Appendix A. Bandwidth of the constant-resistance bridged T-coil

A.1 Premises and conventions

The network has three nodes above a common ground: the input A, the centre tap X and the far end B. One winding joins A to X and a second joins X to B. A bridging capacitor C_B joins A to B, the load capacitance C joins X to ground, and the terminating resistor R joins B to ground. The output is the voltage across C. We seek the element values for which the impedance seen at A equals R at every frequency, and then the largest bandwidth that the output can have under that constraint. The results hold under four premises.

(P1) All elements are lumped, linear and time-invariant, with values independent of frequency. R, C and C_B are positive.

(P2) The windings and the capacitors are lossless, and the network contains no elements besides those listed.

(P3) The two windings have the same self-inductance L and a mutual inductance M. The coupling coefficient k = M/L satisfies |k| < 1, so that the stored magnetic energy is positive for any nonzero pair of winding currents.

(P4) The input is driven by a voltage V_S in series with a resistance R_S ≥ 0. Current drive is the limit R_S → ∞ at fixed V_S/R_S.

Signals vary as exp(st), with s = jω and j² = −1 in the sinusoidal steady state. Amplitudes are root-mean-square values, and the frequency is f = ω/(2π). The node voltages V_A, V_X and V_B are measured from ground. The winding current i₁ flows from A to X and the winding current i₂ from X to B. M is positive when the two fluxes add for a current that passes from A through both windings to B. The windings and the two capacitors form a two-port, whose port currents I_A and I_B are counted as flowing into it at A and B. Equalities between functions of s are identities between rational functions, extended by continuity to points where an intermediate expression has a zero or a pole.

We write τ = RC and y = ωτ. The bandwidth ω₃ of a low-pass response is the angular frequency at which its squared magnitude has fallen to half of its value at ω = 0. For an input impedance Z_in, the reflection coefficient referred to R is Γ = (Z_in − R)/(Z_in + R).

A.2 Circuit equations and their separation

With the chosen current directions, the voltages across the two windings are

V_A − V_X = sL i₁ + sM i₂,   (A1)

V_X − V_B = sM i₁ + sL i₂.   (A2)

Kirchhoff's current law at A, B and X gives

I_A = i₁ + sC_B(V_A − V_B),   (A3)

I_B = −i₂ − sC_B(V_A − V_B),   (A4)

i₁ − i₂ = sC V_X.   (A5)

By (P3) the two-port is unchanged when A and B are exchanged. We therefore introduce the even and odd parts of the port variables,

V_e = (V_A + V_B)/2,   V_o = (V_A − V_B)/2,

I_e = (I_A + I_B)/2,   I_o = (I_A − I_B)/2,

so that V_A = V_e + V_o and V_B = V_e − V_o, and likewise for the currents.

For the even part, add (A3) and (A4). The bridge current cancels and leaves 2I_e = i₁ − i₂. With (A5), the output voltage is

V_X = 2I_e/(sC).   (A6)

Subtracting (A2) from (A1) gives V_A + V_B − 2V_X = s(L − M)(i₁ − i₂), which is V_e = V_X + s(L − M)I_e. Insertion of (A6) yields V_e = Z_e I_e, with the even-mode impedance

Z_e = s(L − M) + 2/(sC).   (A7)

For the odd part, add (A1) and (A2). The tap voltage cancels and leaves 2V_o = s(L + M)(i₁ + i₂). Subtracting (A4) from (A3) gives 2I_o = i₁ + i₂ + 4sC_B V_o. Eliminating i₁ + i₂ between these two relations yields V_o = Z_o I_o, with the odd-mode impedance given by

1/Z_o = 1/[s(L + M)] + 2sC_B.   (A8)

The two-port has thus separated into two independent one-ports. The even mode is a series resonator made of L − M and C/2. The odd mode is a parallel resonator made of L + M and 2C_B. Both inductances are positive by (P3). The load capacitance appears in Z_e and not in Z_o, and by (A6) the output is fixed by the even current.

A.3 The constant-resistance conditions

The termination imposes V_B = −R I_B. In mode variables this reads Z_e I_e − Z_o I_o = −R(I_e − I_o), or

(Z_e + R)I_e = (Z_o + R)I_o.   (A9)

Together with I_e + I_o = I_A, this determines how the input current divides between the modes:

I_e = I_A(Z_o + R)/Σ,   I_o = I_A(Z_e + R)/Σ,   (A10)

where Σ = Z_e + Z_o + 2R. The input voltage is V_A = Z_e I_e + Z_o I_o, so the input impedance V_A/I_A is

Z_in = [Z_e(Z_o + R) + Z_o(Z_e + R)]/Σ.   (A11)

Subtracting and adding R gives

Z_in − R = 2(Z_e Z_o − R²)/Σ,

Z_in + R = 2(Z_e + R)(Z_o + R)/Σ,

and the quotient of these is the reflection coefficient,

Γ = (Z_e Z_o − R²)/[(Z_e + R)(Z_o + R)].   (A12)

A necessary and sufficient condition for Z_in = R at every frequency is therefore

Z_e Z_o = R².   (A13)

Write this as Z_e = R²/Z_o and insert (A7) and (A8):

s(L − M) + 2/(sC) = 2sR²C_B + R²/[s(L + M)].

The functions s and 1/s are linearly independent, so their coefficients must agree separately. This gives two conditions,

L + M = R²C/2,   L − M = 2R²C_B.   (A14)

The first fixes the end-to-end inductance of the coil, 2(L + M), at R²C. The second ties the bridging capacitor to the even-mode inductance. For given R and C there are three unknowns, L, M and C_B, and two conditions, so one parameter remains free. Taking it to be b = C_B/C, we obtain from the sum and the difference of (A14)

L = R²C(1/4 + b),   M = R²C(1/4 − b),   k = (1 − 4b)/(1 + 4b).   (A15)

As b runs from 0 to ∞, k falls monotonically from 1 to −1. Every b > 0 therefore gives a network that satisfies (P3), and every coupling coefficient allowed by (P3) belongs to one value of b.

A.4 Transfer to the load and to the termination

From here to the end of Section A.8 the T-coil obeys (A14). Then Z_o = R²/Z_e, and the factors in (A10) become

Z_o + R = R(Z_e + R)/Z_e,   Σ = (Z_e + R)²/Z_e.

Since also V_A = R I_A, the mode currents are

I_e = V_A/(Z_e + R),   I_o = (Z_e/R)V_A/(Z_e + R).   (A16)

By (A7) and (A14), Z_e + R = 2sR²C_B + R + 2/(sC). Taking out the factor 2/(sC) gives

Z_e + R = 2D(s)/(sC),   D(s) = 1 + sτ/2 + bs²τ².   (A17)

Substituting the even current from (A16) into (A6), we find the transfer function from the input to the load:

H(s) = V_X/V_A = 1/D(s).   (A18)

It has two poles, no finite zeros, and the value 1 at s = 0. We define the natural frequency ω_n and the damping ratio ζ by the standard form

D(s) = 1 + 2ζs/ω_n + s²/ω_n².

Comparison with (A17) gives 2ζ/ω_n = τ/2 from the linear term and 1/ω_n² = bτ² from the quadratic term. Hence

ω_n = 4ζ/(RC),   b = 1/(16ζ²).   (A19)

The linear coefficient of D contains no free parameter, which is why the natural frequency and the damping ratio cannot be chosen separately. With ζ as the free parameter, the design equations (A15) become

L = (R²C/4)[1 + 1/(4ζ²)],

M = (R²C/4)[1 − 1/(4ζ²)],

C_B = C/(16ζ²),   k = (4ζ² − 1)/(4ζ² + 1).   (A20)

The windings aid each other for ζ > 1/2, are uncoupled for ζ = 1/2 and oppose each other for ζ < 1/2.

The voltage at the termination follows from V_B = −R(I_e − I_o) and (A16), which give V_B/V_A = (Z_e − R)/(Z_e + R). Reversing the sign of R in (A17) reverses the linear term of D, so Z_e − R = 2D(−s)/(sC) and

V_B/V_A = D(−s)/D(s).   (A21)

D has real coefficients, so D(−jω) is the complex conjugate of D(jω) and |V_B| = |V_A| at every frequency. The path from A to B is an all-pass network. The power |V_A|²/R that enters at A is dissipated in full in the termination, in agreement with (P2).

The circuit has four independent energy stores, namely two winding currents and two capacitor voltages, whereas H has two poles. To locate all four natural frequencies, set V_S = 0. The source condition V_A + R_S I_A = 0 then reads

(Z_e + R_S)I_e + (Z_o + R_S)I_o = 0.

This equation and (A9) have a nonzero solution where their determinant vanishes. Apart from its sign, the determinant is

(Z_e + R_S)(Z_o + R) + (Z_o + R_S)(Z_e + R) = Σ(Z_in + R_S),

by (A11). With Z_in = R it equals (R + R_S)(Z_e + R)²/Z_e, which by (A17) contains the factor D(s)². The four natural frequencies are thus the two roots of D, each taken twice, whatever the value of R_S. A quadratic with positive coefficients has both roots in the left half-plane, so every free oscillation decays, including the two that cancel from H.

A.5 The bandwidth and its maximum

Setting s = jω in (A18) gives

1/|H|² = (1 − by²)² + y²/4.   (A22)

In terms of u = ω/ω_n the same expression is (1 − u²)² + 4ζ²u². It equals 2 when

u⁴ − 2(1 − 2ζ²)u² − 1 = 0.

This is a quadratic in u² whose roots have the product −1, so it has one positive root and the bandwidth is defined without ambiguity. That root gives

ω₃ = ω_n √{1 − 2ζ² + √[(1 − 2ζ²)² + 1]},   (A23)

which holds for any response of the standard two-pole form. For the T-coil, ω_n = 4ζ/τ rises with ζ while the square root falls.

The maximum of the product follows directly from (A22). At the half-power point y₃ = ω₃τ the right side of (A22) equals 2, and therefore

y₃² = 8 − 4(1 − by₃²)² ≤ 8.

Equality requires by₃² = 1 together with y₃² = 8, that is, b = 1/8. Conversely, for b = 1/8 the value y² = 8 does solve the half-power condition, so the bound is attained. By (A19) this value of b corresponds to ζ = 1/√2. The largest bandwidth of a constant-resistance T-coil under (P1)–(P4) is thus

ω₃ = ω_n = 2√2/(RC)   at ζ = 1/√2,   (A24)

and by (A20) the elements that give it are

L = 3R²C/8,   M = R²C/8,   k = 1/3,   C_B = C/8.   (A25)

Expanding (A22) gives 1/|H|² = 1 + (1/4 − 2b)y² + b²y⁴. The term in y² vanishes at the same value b = 1/8, where

|H|² = 1/(1 + y⁴/64).   (A26)

The widest response is therefore also the maximally flat, or second-order Butterworth, response. For b > 1/8 the term in y² is negative and |H| has a peak above 1. For b ≤ 1/8 the magnitude falls monotonically.

A.6 Delay and step response

The phase lag of H is the argument φ of D(jω) = 1 − by² + jy/2, so tan φ = (y/2)/(1 − by²). The group delay is t_g = dφ/dω = τ dφ/dy. Differentiation gives

t_g = (τ/2)(1 + by²)/[(1 − by²)² + y²/4].   (A27)

At zero frequency the delay is τ/2 for every ζ. The expansion about y = 0 is

t_g = (τ/2)[1 + (3b − 1/4)y² + …],

so the delay is maximally flat for b = 1/12, that is, for ζ = √3/2 and k = 1/2.

Let a unit voltage step appear at A at t = 0, with the network initially at rest. By (A18) the load voltage v(t) obeys

(1/ω_n²) d²v/dt² + (2ζ/ω_n) dv/dt + v = 1

for t > 0. Both v and dv/dt start from zero, because H falls as 1/s² at large s. For ζ < 1 put σ = ζω_n and ω_d = ω_n√(1 − ζ²). The solution with these initial values is

v(t) = 1 − exp(−σt)[cos(ω_d t) + (σ/ω_d) sin(ω_d t)].   (A28)

Its derivative is (ω_n²/ω_d) exp(−σt) sin(ω_d t). The voltage therefore rises monotonically to its first and highest maximum at t = π/ω_d, where it exceeds its final value by

overshoot = exp[−πζ/√(1 − ζ²)].   (A29)

For ζ = 1/√2 one has σ = ω_d = 2/τ, and the overshoot is exp(−π). For ζ = 1 the solution is v(t) = 1 − (1 + ω_n t) exp(−ω_n t), which rises monotonically and has no overshoot.

We define the rise time t_r as the interval between the first crossings of v = 1/10 and v = 9/10, and obtain it by solving for these crossings numerically. With (A20), (A23) and (A29), four members of the family have the following properties.

ζ | C_B/C | k | ω₃τ | t_r/τ | overshoot (%)
1/2 | 1/4 | 0 | 2.54 | 0.819 | 16.3
1/√2 | 1/8 | 1/3 | 2.83 | 0.759 | 4.32
√3/2 | 1/12 | 1/2 | 2.72 | 0.789 | 0.433
1 | 1/16 | 3/5 | 2.57 | 0.839 | 0

A.7 Comparison with the uncompensated load

The reference circuit has R and C in parallel directly at the input, with impedance R/(1 + sτ). Driven by the source of (P4), it forms a voltage divider with

V_X/V_S = [R/(R + R_S)]/(1 + sR_p C),   R_p = R R_S/(R + R_S).   (A30)

For R_S > 0 this response has one pole and the bandwidth 1/(R_p C). Its step response is proportional to 1 − exp[−t/(R_p C)], so its rise time is R_p C ln 9.

The T-coil presents the resistance R to the source. The divider at its input is then independent of frequency, and

V_X/V_S = [R/(R + R_S)] H(s).   (A31)

The two circuits have the same gain at zero frequency, but the bandwidth of the T-coil does not depend on R_S. Dividing (A24) by 1/(R_p C) gives the factor by which the bandwidth is extended:

η = 2√2 R_p/R = 2√2 R_S/(R + R_S).   (A32)

Under current drive R_p = R. The reference bandwidth is then 1/(RC), and η = 2√2. With a matched source, R_S = R, the reference capacitor sees R/2. The reference bandwidth is then 2/(RC), and η = √2.

The two circuits also differ in reflection. Inserting R/(1 + sτ) into the definition of Γ gives, for the reference circuit,

Γ₀ = −sτ/(2 + sτ),   |Γ₀|² = y²/(4 + y²).   (A33)

From a matched source it reflects half of the incident power at its own band edge y = 2, and two thirds at y = 2√2. The T-coil has Γ = 0 at every frequency.

A.8 The gain-bandwidth limit

Consider any lumped, linear, lossless and reciprocal network with ports A and B and a node X that is loaded by C to ground. Let it be symmetric under the exchange of A and B with X held fixed. Terminate B in R, drive A from a source with R_S = R, and define the normalised response T = 2V_X/V_S. For the constant-resistance T-coil, (A31) gives T = H.

The source is equivalent to a current V_S/R in parallel with R. With both resistors in place, the transfer impedance from A to X is therefore V_X/(V_S/R) = RT/2. Now switch the source off and inject a current I at X. By reciprocity the voltage at A is RTI/2, and by symmetry the voltage at B is the same. The two resistors together dissipate R|T|²|I|²/2. As the rest of the network is lossless, this equals the injected power |I|² Re Z_X, where Z_X is the impedance between X and ground, C included. Hence

Re Z_X = R|T|²/2.   (A34)

Bode's resistance-integral theorem states that a passive impedance with a capacitance C directly across its terminals satisfies ∫ Re Z dω ≤ π/(2C), the integral running from 0 to ∞. Applied to (A34), it gives

∫ |T|² dω ≤ π/(RC)   (A35)

over the same range. A network of this class that keeps |T| ≥ 1 from zero frequency up to some band edge cannot have that edge above π/(RC).

For the T-coil the integral is ω_n J, where

J = ∫ du/[(1 − u²)² + 4ζ²u²],

again from 0 to ∞. The substitution u → 1/u turns J into the same integral with u² in the numerator. Adding the two forms and dividing numerator and denominator by u² gives

2J = ∫ (1 + 1/u²) du/[(u − 1/u)² + 4ζ²].

The variable p = u − 1/u runs from −∞ to ∞ and has dp = (1 + 1/u²) du. Thus 2J = ∫ dp/(p² + 4ζ²) = π/(2ζ), and with (A19)

∫ |H|² dω = ω_n π/(4ζ) = π/(RC).   (A36)

Every member of the T-coil family attains the bound (A35). So does the reference circuit with a matched source, for which T = 1/(1 + sτ/2) and the integral of 1/(1 + ω²τ²/4) is again π/τ. The T-coil therefore redistributes a fixed area under |T|² while it removes the reflection. Its largest half-power bandwidth (A24) is the fraction 2√2/π = 0.900 of the width of a rectangular response of unit height with that area.

Compared with the uncompensated load, the T-coil moves area from the high-frequency tail into the passband, as the plot of $|T|^2$ against y = ωτ shows for a matched source and three damping ratios. All four curves enclose the area π when continued to infinite frequency, but the uncompensated load falls to half power at y = 2, while the T-coil does so at y = 2.54 for ζ = 1/2, at 2.83 for ζ = 1/√2 and at 2.57 for ζ = 1. The maximally flat response comes closest to the edge y = π of the rectangular response.

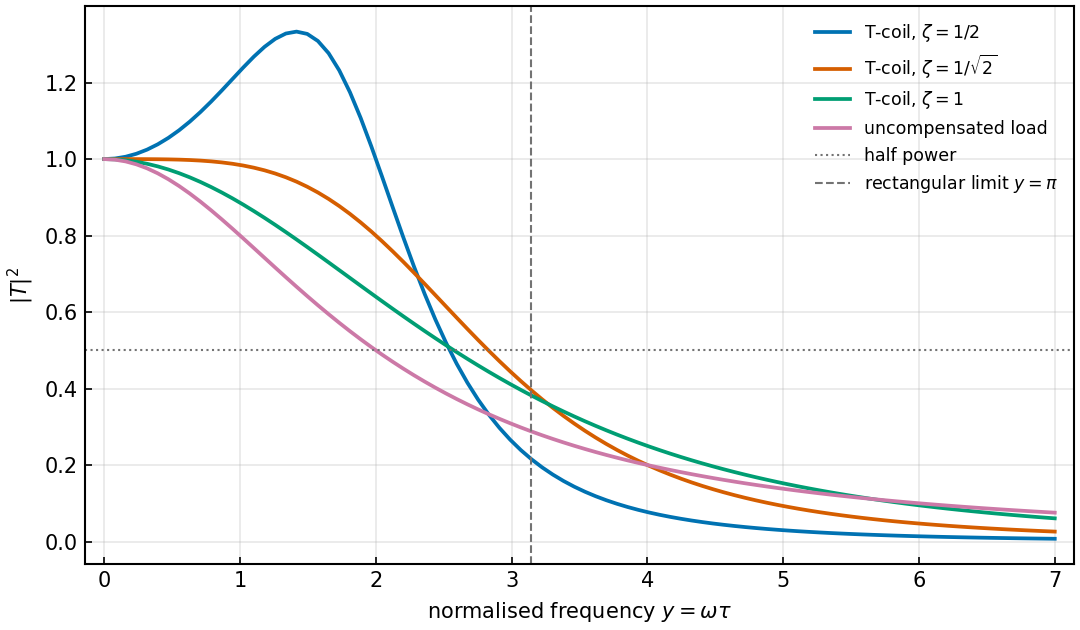

A.9 A load that differs from the design value

Let L, M and C_B keep the values designed for C, while the actual load is (1 + δ)C with δ > −1. The odd-mode impedance is unchanged, because it does not contain the load. By (A7) the even-mode impedance becomes

Z_δ = Z_e − 2δ/[sC(1 + δ)],

where Z_e keeps its design value. The step that led to (A17) now gives

Z_δ + R = 2D_δ(s)/[sC(1 + δ)],   D_δ(s) = 1 + (1 + δ)(sτ/2 + bs²τ²).   (A37)

Equation (A12) was derived for arbitrary element values and applies with Z_δ in place of Z_e. By (A13) its numerator is (Z_δ − Z_e)Z_o, and Z_o/(Z_o + R) = R/(Z_e + R). Therefore

Γ = R(Z_δ − Z_e)/[(Z_δ + R)(Z_e + R)] = −δsτ/[2D(s)D_δ(s)].   (A38)

To first order in δ, D_δ may be replaced by D, and |Γ| = |δ|y|H|²/2. For the design (A25), equation (A26) makes this |δ|y/[2(1 + y⁴/64)]. Its derivative with respect to y vanishes at y⁴ = 64/3, where 1 + y⁴/64 = 4/3. The largest reflection is then, to first order,

|Γ|max = (3/8)(64/3)^(1/4) |δ| = 0.806 |δ|.   (A39)

For a matched source the response follows from the even mode alone. Adding the port conditions V_A = V_S − R I_A and V_B = −R I_B gives 2V_e = V_S − 2R I_e, so I_e = V_S/[2(Z_δ + R)]. Equation (A6), written for the load (1 + δ)C, and (A37) then give T = 1/D_δ. The response still has two poles. Comparing D_δ with the standard form shows that its natural frequency and damping ratio are

ω_δ = ω_n/√(1 + δ),   ζ_δ = ζ√(1 + δ),   (A40)

and its bandwidth follows from (A23) with these values.

A.10 Numerical illustration: a GaAs sampling input

Take a model of an oscilloscope-type sampling input on GaAs, with a termination R = 50 Ω, a small-signal load C = 0.4 pF and a matched source. Premises (P1)–(P4) are taken to hold, and the figures below are those of this model. The time constant is τ = 20 ps, and the end-to-end inductance required by (A14) is R²C = 1 nH. For the largest bandwidth, (A25) gives

L = 0.375 nH,   M = 0.125 nH,   k = 1/3,   C_B = 0.0500 pF.

With these elements the input resistance is 50 Ω at every frequency, and by (A24) the load voltage has the bandwidth

f₃ = 2√2/(2πRC) = 22.5 GHz.

The group delay at zero frequency is 10 ps, the rise time is 15.2 ps and the overshoot is 4.32 %. The rectangular response that meets the bound (A35) would extend to 25 GHz.

The RC bandwidth 1/(2πRC), which the uncompensated load has under current drive, is 7.96 GHz; f₃ is 2√2 times this value. Driven from the matched source, the uncompensated load has a bandwidth of 15.9 GHz and a rise time of 22.0 ps, so the T-coil extends the bandwidth of this input by the factor √2. At f₃ the uncompensated load has |Γ₀| = 0.816, against zero for the T-coil.

To introduce a departure from the design load, represent C as a parallel-plate capacitor filled with depleted GaAs, C = ε_r ε₀ a/w, where ε₀ is the vacuum permittivity, a the area and w the depletion depth. For ε_r we take the static dielectric constant 12.87 (compiled value at 300 K, Rakita 2019) and treat it as independent of frequency. An assumed depth w = 100 nm then corresponds to a = 351 µm². Suppose that a change of bias reduces the depth to an assumed 90 nm, with the area and the T-coil unchanged. The load rises to 0.444 pF, so δ = 0.111. By (A40) the damping ratio becomes 0.745, and by (A23) the bandwidth becomes 20.2 GHz. The first-order result (A39) gives a largest reflection of 0.0895. Maximising the magnitude of the full expression (A38) gives |Γ| = 0.0832, reached at 16.4 GHz.